Feeding length before shrinkage cavities open in a solder joint

General statement

A freezing front advances at speed v through a wetted dendrite network. It freezes the liquid left between the arms and draws replacement liquid from a reservoir at distance L. Let φ be the liquid volume fraction, μ the viscosity, γ the surface tension and b = ρₛ/ρₗ − 1 > 0 the shrinkage, with ρₛ and ρₗ the solid and liquid densities. The permeability K refers to flow per total cross-section. A surface throat of radius r next to the front drains when

L > L_c = 2γK/(r μ φ b v).

Premises: φ and K are uniform, the solid is at rest, the flow is slow and incompressible, and gravity is left out. L and v are held constant, with the throat staying at the front, until the meniscus has settled or begun to retreat. The reservoir liquid is at the gas pressure. The throat is round, has zero contact angle and offers no viscous resistance.

Smallest model: one channel, one throat

Take a Sn-3.0Ag-0.5Cu BGA joint with arm spacing λ = 30 µm. Give each square cell of side λ one straight round channel of radius R, running from the reservoir to the front. The throat joins the channel at the front.

1. Demand. Mass balance at the front reads ρₗ(u + v) = ρₛv, where u is the liquid speed towards the front. Hence u = bv, and the front draws the volume flow Q = πR²bv.

2. Viscous cost. Poiseuille flow gives the pressure drop ΔP = 8μLQ/(πR⁴) = 8μbvL/R².

3. Capillary limit. Moving the meniscus a distance dz into the throat exposes wall at an energy cost 2πrγ dz. The pressure difference supplies ΔP πr² dz. The meniscus therefore holds up to ΔP = 2γ/r.

4. Threshold. Equating the two pressures gives L_c = γR²/(4rμbv).

5. Beyond the threshold. The retreating meniscus fixes the pressure drop at 2γ/r, so the channel carries Q·L_c/L. The throat supplies the rest, Q(1 − L_c/L), and gas takes the place of that liquid. This is the opening cavity.

Comparison

The cell has φ = πR²/λ² and K = πR⁴/(8λ²) = φR²/8. Inserting both into the general statement gives γR²/(4rμbv), the result of step 4. The factor φ is needed because only the liquid part of the cross-section is still to freeze.

Numbers

Assumed model parameters: γ = 0.5 N/m, μ = 0.002 Pa·s, b = 0.03, v = 1 mm/s, r = 2 µm and a feeding path of L = 0.5 mm.

Open channel, assumed φ = 0.2:
R = 7.57 µm
K = 1.43 × 10⁻¹² m²
L_c = 59.7 m
L_c exceeds L, so the throat stays filled.

Setting L_c = L gives the channel radius at the threshold:

R* = √(4rμbvL/γ) = 21.9 nm.

In this model joint, the throat stays filled when the channel is wider than R*.

The plot below shows L_c against the channel radius R, with γ, μ, b, v and r held at the values above. The curve rises as R² and crosses the feeding path L = 0.5 mm at R*; to the left of this crossing the throat drains. The open channel, with R = 7.57 µm, lies far to the right of it.

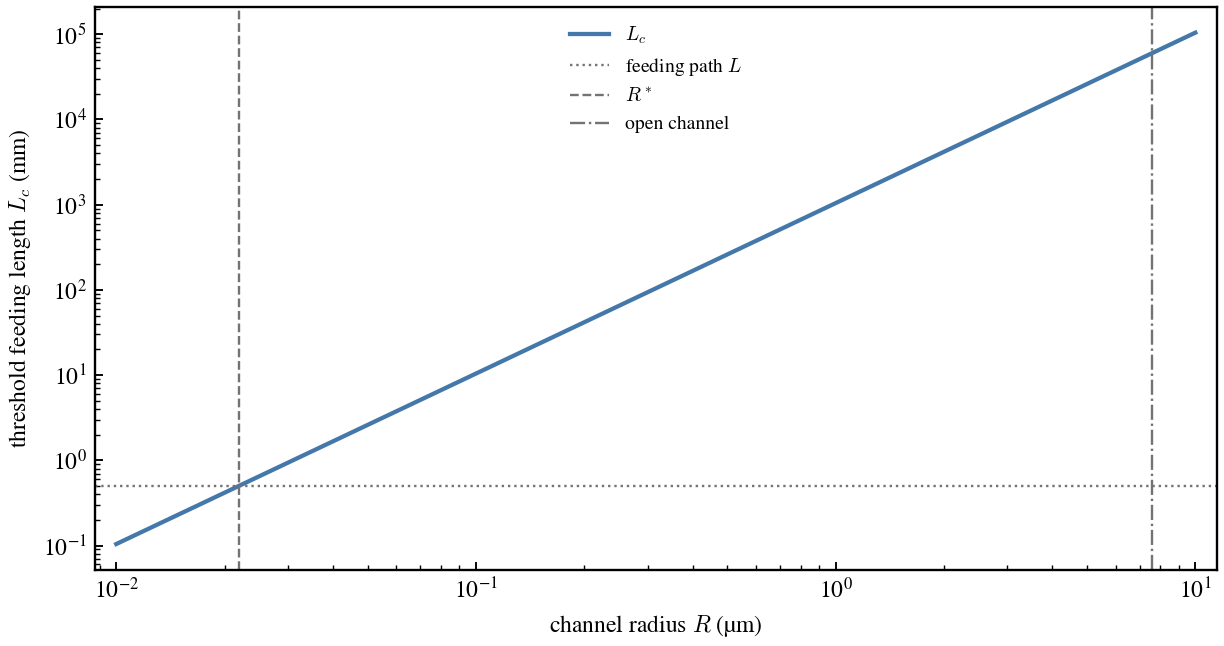

